# The Mott–Gurney hopping current, derived twice

## Premises and notation

I want the steady current density $J$ that a uniform field $E$ drives through a solid whose ions hop from site to site. Both derivations start from the same four premises.

1. The mobile ions have charge $q>0$, mass $m$ and a fixed mean number density $c$. They move classically and independently, so no ion blocks or repels another.
2. Each ion moves along $x$, the direction of the field, in a rigid potential $U(x)$ of period $a$. A period contains one minimum, $U(0)=0$, and one maximum, $U(a/2)=W$. By a symmetric barrier I mean $U(-x)=U(x)$, which with the periodicity also makes $U$ symmetric about $a/2$.
3. $U$ is smooth, with positive curvatures $\kappa_0=U''(0)$ and $\kappa_b=-U''(a/2)$. I write $\omega_0=\sqrt{\kappa_0/m}$ and $\omega_b=\sqrt{\kappa_b/m}$.
4. The host is a heat bath at temperature $T$. The field $E$ is the one acting on the ion, and it is constant in space and time.

With $F=qE$ and $\beta=1/kT$, where $k$ is Boltzmann's constant, the total potential energy obeys

$$V(x)=U(x)-Fx,\qquad V(x+a)=V(x)-Fa. \tag{1}$$

I measure the barrier and the field by two pure numbers,

$$b=\frac{W}{kT},\qquad u=\frac{qaE}{2kT}.$$

The result to be derived is

$$J=2qca\,\nu\,e^{-W/kT}\sinh\frac{qaE}{2kT}, \tag{2}$$

as the leading term for $b\to\infty$ at fixed $u$ and fixed shape $U/W$. In my convention $\nu$ is the attempt frequency for one direction, so at zero field an ion leaves its site at the total rate $2\nu e^{-b}$.

Both routes use the parabolic forms near the extrema,

$$U(x)\simeq\tfrac12\kappa_0x^2,\qquad U(a/2+y)\simeq W-\tfrac12\kappa_by^2. \tag{3}$$

At fixed shape the curvatures scale as $W/a^2$. The thermal widths $\sqrt{kT/\kappa}$ then scale as $a/\sqrt b$, and the field-induced shifts $F/\kappa$ as $au/b$. Symmetry removes the cubic terms, and over a thermal width the quartic terms contribute to $\beta U$ at order $1/b$. Equation (3) therefore gives the leading term in the stated limit.

## Route A: transition-state rates and a random walk

### The rate over each barrier

Since $Fa/W=2u/b$ tends to zero in that limit, the tilted potential keeps its wells. I take one well, bounded by a maximum at $x_b$ on the right and by its copy at $x_b-a$ on the left. I assume that an ion in this well has the canonical distribution of position and velocity. I also assume that every outward passage through a maximum is a completed hop.

The probability density of position is $e^{-\beta V(x)}/Z$, with

$$Z=\int_{x_b-a}^{x_b}e^{-\beta V(x)}\,dx.$$

The velocity $w$ is Maxwellian and independent of position. The flux in one direction per unit probability density is

$$\frac{\int_0^\infty w\,e^{-\beta mw^2/2}\,dw}{\int_{-\infty}^{\infty}e^{-\beta mw^2/2}\,dw}=\frac{kT/m}{\sqrt{2\pi kT/m}}=\sqrt{\frac{kT}{2\pi m}}.$$

Multiplying by the density at each maximum gives the rates along and against the field:

$$\Gamma_+=\sqrt{\frac{kT}{2\pi m}}\,\frac{e^{-\beta V(x_b)}}{Z},\qquad \Gamma_-=\sqrt{\frac{kT}{2\pi m}}\,\frac{e^{-\beta V(x_b-a)}}{Z}. \tag{4}$$

By (1) the left maximum lies higher than the right one by $Fa$. Hence $\Gamma_+/\Gamma_-=e^{2u}$, a ratio obtained without the parabolic forms.

### Evaluation for a high barrier

Near the right maximum, (3) gives

$$V(a/2+y)\simeq W-\tfrac12\kappa_by^2-F\left(\tfrac a2+y\right).$$

The derivative vanishes at $y=-F/\kappa_b$, so the top moves towards the well and has the height

$$V(x_b)\simeq W-\frac{Fa}{2}+\frac{F^2}{2\kappa_b}.$$

In $Z$ I use the parabola at the bottom, extend the limits to infinity and complete the square:

$$Z\simeq\int_{-\infty}^{\infty}e^{-\beta(\kappa_0x^2/2-Fx)}\,dx=\sqrt{\frac{2\pi kT}{\kappa_0}}\;e^{\beta F^2/2\kappa_0}.$$

Substituting both into (4), I find

$$\Gamma_\pm\simeq\nu_A\,e^{-b}\,e^{\pm u}\,e^{-\delta},\qquad \nu_A=\frac{\omega_0}{2\pi}, \tag{5}$$

where

$$\delta=\frac{F^2}{2kT}\left(\frac1{\kappa_0}+\frac1{\kappa_b}\right). \tag{6}$$

The factor $e^{\pm u}$ comes from the work $Fa/2$ done between the site and the barrier top. The factor $e^{-\delta}$ comes from the displacement of the extrema. At fixed shape $\delta$ is proportional to $u^2/b$, so it vanishes in my limit and leaves $\Gamma_\pm=\Gamma_0e^{\pm u}$, with $\Gamma_0=\nu_Ae^{-b}$.

### From rates to current

I now assume that after each hop the ion thermalises in the neighbouring well and loses all memory of its arrival. The probability $P_l$ of occupying the site at $x=la$ then obeys the master equation

$$\frac{dP_l}{dt}=\Gamma_+P_{l-1}+\Gamma_-P_{l+1}-(\Gamma_++\Gamma_-)P_l. \tag{7}$$

I multiply by $l$, sum over all sites and shift the index in the first two sums:

$$\frac{d\langle l\rangle}{dt}=\Gamma_+\langle l+1\rangle+\Gamma_-\langle l-1\rangle-(\Gamma_++\Gamma_-)\langle l\rangle=\Gamma_+-\Gamma_-.$$

The drift velocity is $v=a(\Gamma_+-\Gamma_-)$. Independent ions of density $c$ carry $J=qcv$, so

$$J=qca\,\Gamma_0\left(e^{u}-e^{-u}\right)=2qca\,\nu_A\,e^{-W/kT}\sinh\frac{qaE}{2kT}. \tag{8}$$

This is (2) with $\nu=\nu_A$.

The same manipulation with $l^2$ gives $d\langle l^2\rangle/dt=2\langle l\rangle(\Gamma_+-\Gamma_-)+\Gamma_++\Gamma_-$. The variance of $l$ therefore grows at the rate $\Gamma_++\Gamma_-$. Writing the variance of position at zero field as $2D_ht$, I obtain the hopping diffusion coefficient $D_h=a^2\Gamma_0$.

## Route B: steady diffusion in the tilted potential

### The continuum equation

Here I introduce neither sites nor hopping rates. The ion feels a friction force $-m\gamma\dot x$ with constant $\gamma$, together with thermal noise, and I take its motion to be overdamped. The number density $n(x)$ then obeys the Smoluchowski equation $\partial_tn=-\partial_xj$, with the particle flux

$$j=-D\left(\frac{dn}{dx}+\beta n\frac{dV}{dx}\right)=-De^{-\beta V}\frac{d}{dx}\left(ne^{\beta V}\right). \tag{9}$$

The Einstein relation fixes $D=kT/m\gamma$. This is the diffusion coefficient that the ion would have with $U=0$, and it is distinct from $D_h$.

I seek the stationary bulk state, in which $j$ is constant, $n(x+a)=n(x)$, and the mean of $n$ over a period is $c$.

### Solution for any barrier height

I multiply (9) by $e^{\beta V}$ and integrate from $x$ to $x+a$. By (1) and the periodicity of $n$, the product $ne^{\beta V}$ at the upper limit is $e^{-2u}$ times its value at the lower limit. Thus

$$\frac jD\int_x^{x+a}e^{\beta V(x')}\,dx'=n(x)\,e^{\beta V(x)}\left(1-e^{-2u}\right).$$

With $x'=x+s$ and $\beta F=2u/a$, the density is

$$n(x)=\frac{j}{D\,(1-e^{-2u})}\int_0^a e^{\beta[U(x+s)-U(x)]}\,e^{-2us/a}\,ds. \tag{10}$$

This expression is periodic in $x$, as required. To determine $j$, I integrate it over a period and set the result equal to $ca$. The integral over $x$ defines a function that does not contain the field,

$$G(s)=\int_{-a/2}^{a/2}e^{\beta[U(x+s)-U(x)]}\,dx.$$

Solving for $j$, multiplying numerator and denominator by $e^{u}$ and using $J=qj$, I get

$$J=\frac{2qcaD\sinh u}{Q(u)},\qquad Q(u)=\int_0^aG(s)\,e^{-u(2s/a-1)}\,ds. \tag{11}$$

So far I have used neither the symmetry nor the height of the barrier. Periodicity gives $G(a-s)=G(-s)$, and the substitution $x\to-x$ in a symmetric potential gives $G(-s)=G(s)$. The part of the exponential that is odd about $s=a/2$ therefore integrates to zero:

$$Q(u)=\int_0^aG(s)\cosh\left[u\left(\frac{2s}{a}-1\right)\right]ds. \tag{12}$$

It follows that $J$ is odd in $E$ and that $Q(u)\ge Q(0)$. For $E>0$, a pure hyperbolic sine fitted to the low-field slope of (11) is thus an upper bound on the current of this route.

For a flat potential, $G=a$ and $Q=a^2\sinh(u)/u$. The hyperbolic sine cancels and (11) becomes $J=q^2cDE/kT$, which is linear at every field. The nonlinearity in (2) therefore needs the barrier, whose effect on $Q$ I evaluate next.

### Evaluation for a high barrier

Written out, $Q$ is a double integral over $x$ and $s$. The difference $U(x+s)-U(x)$ reaches its largest value $W$ at a single point of the domain, $x=0$ and $s=a/2$, so Laplace's method applies for $b\to\infty$. I put $x+s=a/2+y$, which has unit Jacobian and turns the field factor in (11) into $e^{-\beta F(y-x)}$. With (3) the double integral separates:

$$Q\simeq e^{b}\int_{-\infty}^{\infty}e^{-\beta(\kappa_0x^2/2-Fx)}\,dx\int_{-\infty}^{\infty}e^{-\beta(\kappa_by^2/2+Fy)}\,dy=\frac{2\pi kT}{\sqrt{\kappa_0\kappa_b}}\,e^{b+\delta}.$$

The two completed squares add up to the same $\delta$ as in (6). Inserting $Q$ and $D=kT/m\gamma$ into (11) gives

$$J\simeq2qca\,\nu_B\,e^{-b}\,e^{-\delta}\sinh u,\qquad \nu_B=\frac{\sqrt{\kappa_0\kappa_b}}{2\pi m\gamma}=\frac{\omega_0\omega_b}{2\pi\gamma}. \tag{13}$$

As $\delta$ vanishes in my limit, this is (2) with $\nu=\nu_B$.

## The ohmic and exponential regimes

I rewrite the common result as

$$J=\sigma E_0\sinh\frac{E}{E_0},\qquad E_0=\frac{2kT}{qa},\qquad \sigma=\frac{q^2ca^2\nu}{kT}\,e^{-W/kT}, \tag{14}$$

so that $u=E/E_0$. For $E\ll E_0$ the series $\sinh u=u(1+u^2/6+\dots)$ gives Ohm's law, $J=\sigma E$. With the $D_h$ of route A the conductivity is $\sigma=q^2cD_h/kT$, which is the Nernst–Einstein relation.

For $E\gg E_0$ I use $2\sinh u=e^u(1-e^{-2u})$ and drop the backward term:

$$J\simeq qca\,\nu\exp\left(-\frac{W-qaE/2}{kT}\right). \tag{15}$$

The current now grows by a factor $e$ for each increment $E_0$ of the field. At $E=E_0$, equation (14) is 1.18 times the ohmic form and 0.865 times the exponential form. The crossover is therefore gradual, and its scale $E_0$ contains neither $W$ nor $\nu$.

## A model for Ag⁺ in GeS₂

I represent the electrolyte by the potential $U=W\sin^2(\pi x/a)$, with an assumed hop distance of 0.5 nm, an assumed barrier of 0.5 eV and an assumed mobile-ion density of 1.0 × 10²⁰ cm⁻³. For route B I assume a friction rate $\gamma$ of 5.0 × 10¹³ s⁻¹. All the numbers below belong to this model and are not measured properties of GeS₂. The ion carries one elementary charge and has a mass of 107.87 amu, the temperature is 300 K, and the field is 0.2 MV/cm.

The two curvatures are equal, $\kappa_0=\kappa_b=2\pi^2W/a^2$, and (6) becomes

$$\delta=\frac{2u^2}{\pi^2b}. \tag{16}$$

The reduced barrier $b$ is 19.3 and the crossover field $E_0$ is 1.03 MV/cm. The applied field gives $u$ = 0.193, on the ohmic side, and the current exceeds $\sigma E$ by 0.62 percent.

Route A has $\nu_A$ = 9.46 × 10¹¹ s⁻¹, for which (2) gives 1.18 mA/cm². In route B the ratio $\gamma/\omega_b$ is 8.41, so $\nu_B$ = 1.12 × 10¹¹ s⁻¹ and (2) gives 0.140 mA/cm².

For a film of assumed thickness $L$ = 30 nm, the drift time $L/v$ of route A is 40.9 ms. At zero field the root-mean-square displacement reaches $L$ after the time $L^2/2D_h$. The ratio of this spreading time to the drift time is

$$\frac{Lv}{2D_h}=\frac La\sinh u,$$

which equals 11.7 here. Raising $W$ lengthens both times by the same factor, so within (2) it cannot widen the gap between moving ions with a field and losing their position by diffusion.

### Size of the terms dropped

For this potential I can evaluate each route without the parabolic forms. I define $R_A$ and $R_B$ as the current so obtained, divided by (2) with that route's own $\nu$.

For route A, I put $\xi=x/a$ and $\phi(\xi)=\beta V=b\sin^2\pi\xi-2u\xi$. The maximum lies at $\xi_b=\tfrac12-\frac{1}{2\pi}\arcsin(2u/\pi b)$, provided $2u<\pi b$. Equation (4) and $\nu_A=\sqrt{W/2m}/a$ then give

$$R_A=\frac{e^{\,b-u-\phi(\xi_b)}}{\sqrt{\pi b}\,\int_{\xi_b-1}^{\xi_b}e^{-\phi(\xi)}\,d\xi}.$$

For route B, the identity $U(x+s)-U(x)=W\sin(\pi s/a)\sin[\pi(2x+s)/a]$ gives $G(s)=aI_0\big(b\sin(\pi s/a)\big)$, where $I_0$ is the modified Bessel function. Equation (12) and $\nu_B=\pi bD/a^2$ then give

$$R_B=\frac{e^{b}}{\pi b\int_0^1I_0(b\sin\pi\xi)\cosh[u(2\xi-1)]\,d\xi}.$$

I evaluate both integrals numerically at four fields.

| $E$ (MV/cm) | $u$ | $\sinh(u)/u$ | $e^{-\delta}$ | $R_A$ | $R_B$ |
|---|---|---|---|---|---|
| 0.2 | 0.193 | 1.006 | 0.9996 | 0.986 | 0.973 |
| 1 | 0.967 | 1.163 | 0.9902 | 0.977 | 0.963 |
| 3 | 2.90 | 3.126 | 0.9156 | 0.901 | 0.886 |
| 5 | 4.84 | 13.01 | 0.7827 | 0.766 | 0.750 |

At zero field $Z=ae^{-b/2}I_0(b/2)$, while $Q$ factorises into the integrals of $e^{\beta U}$ and $e^{-\beta U}$ over a period and equals $a^2I_0(b/2)^2$. Hence

$$R_A(0)=\frac{e^{b/2}}{\sqrt{\pi b}\,I_0(b/2)},\qquad R_B(0)=R_A(0)^2,$$

with the values 0.986 and 0.973. The expansion $I_0(z)\simeq e^z(1+1/8z)/\sqrt{2\pi z}$ turns these into $1-1/(4b)$ and $1-1/(2b)$ to first order in $1/b$. After division by its zero-field value, each ratio agrees with $e^{-\delta}$ to within 2 percent in every row of the table.

## What each route assumes

**Shared premises.** Both routes use independent classical ions, a rigid one-dimensional periodic potential, and uniform temperature and field. Independence makes $J$ proportional to $c$. Periodicity supplies a single $a$ and a single $W$, and it fixes the energy drop per hop at $qaE$.

Symmetry puts the barrier top halfway between the sites. To see where this enters, I move the top to $x=\lambda a$, with $0<\lambda<1$. In route A the leading rates become $\Gamma_0e^{2\lambda u}$ and $\Gamma_0e^{-2(1-\lambda)u}$, whose difference is

$$2\Gamma_0\,e^{(2\lambda-1)u}\sinh u.$$

In route B the peak of $G$ moves to $s=\lambda a$, so $Q$ in (11) acquires the factor $e^{-(2\lambda-1)u}$ and the current changes in the same way. In both routes this leading-order current is odd in the field when $\lambda=\tfrac12$ and rectifies otherwise.

**Route A** adds three premises about the dynamics.

- The ion is in canonical equilibrium within its well, up to the barrier tops. This supplies the densities and the Maxwellian flux in (4).
- An ion that crosses a top does not recross it before settling. This makes the one-way flux a hopping rate.
- The ion settles in the adjacent well and forgets its history. This restricts (7) to nearest neighbours and makes its rates constant.

No friction coefficient appears, and $\nu_A$ is fixed by the mass and the curvature of the well. If I weaken the second premise so that a field-independent fraction $\chi$ of the crossings succeeds in either direction, both rates are multiplied by $\chi$. Equation (8) then keeps its form, with $\nu=\chi\nu_A$.

**Route B** adds a different set of three.

- The friction is linear, memoryless and independent of position, and the noise obeys the Einstein relation. This gives a constant $D$.
- The motion is overdamped, $\gamma\gg\omega_0,\omega_b$. This removes the velocity as a variable and gives (9).
- The density is stationary and has the period of the potential. This fixes the solution (10).

Equilibrium within a well and the absence of recrossings are not assumed. Equation (11) holds for any barrier height, and the condition $b\gg1$ first enters with Laplace's method.

**Common range.** The two sets of dynamical premises lead to different prefactors, with $\nu_B/\nu_A=\omega_b/\gamma$. Route B thus gives the current that route A would give with $\chi=\omega_b/\gamma$. The Arrhenius factor, the hyperbolic sine and the crossover field $2kT/qa$ are the same in both.

Under either set of premises, (2) requires $W\gg kT$ and $\delta\ll1$. For the sinusoidal potential, (16) turns the second condition into $E\ll\pi\sqrt{b/2}\,E_0$, a bound of 10.1 MV/cm in the model. The exponential law (15) then holds in the window $E_0\ll E\ll\pi\sqrt{b/2}\,E_0$, whose upper end grows relative to its lower end as $\sqrt{W/kT}$.

The field $E$ runs across this window in the figure, which compares (2) and its two limiting forms, all with $\nu=\nu_A$, with the current of each route evaluated without the parabolic forms, for the model with $W$ = 0.5 eV, $a$ = 0.5 nm and $T$ = 300 K. The current of route A passes from the ohmic to the exponential form around $E_0$ and falls below (2) as the field approaches 10.1 MV/cm, where $\delta=1$. Route B gives nearly the same shape, lower by a factor close to $\gamma/\omega_b$ = 8.41.

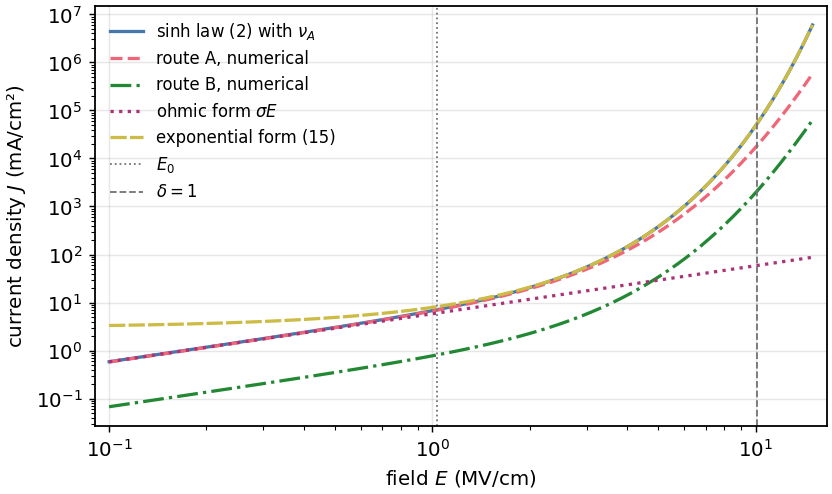

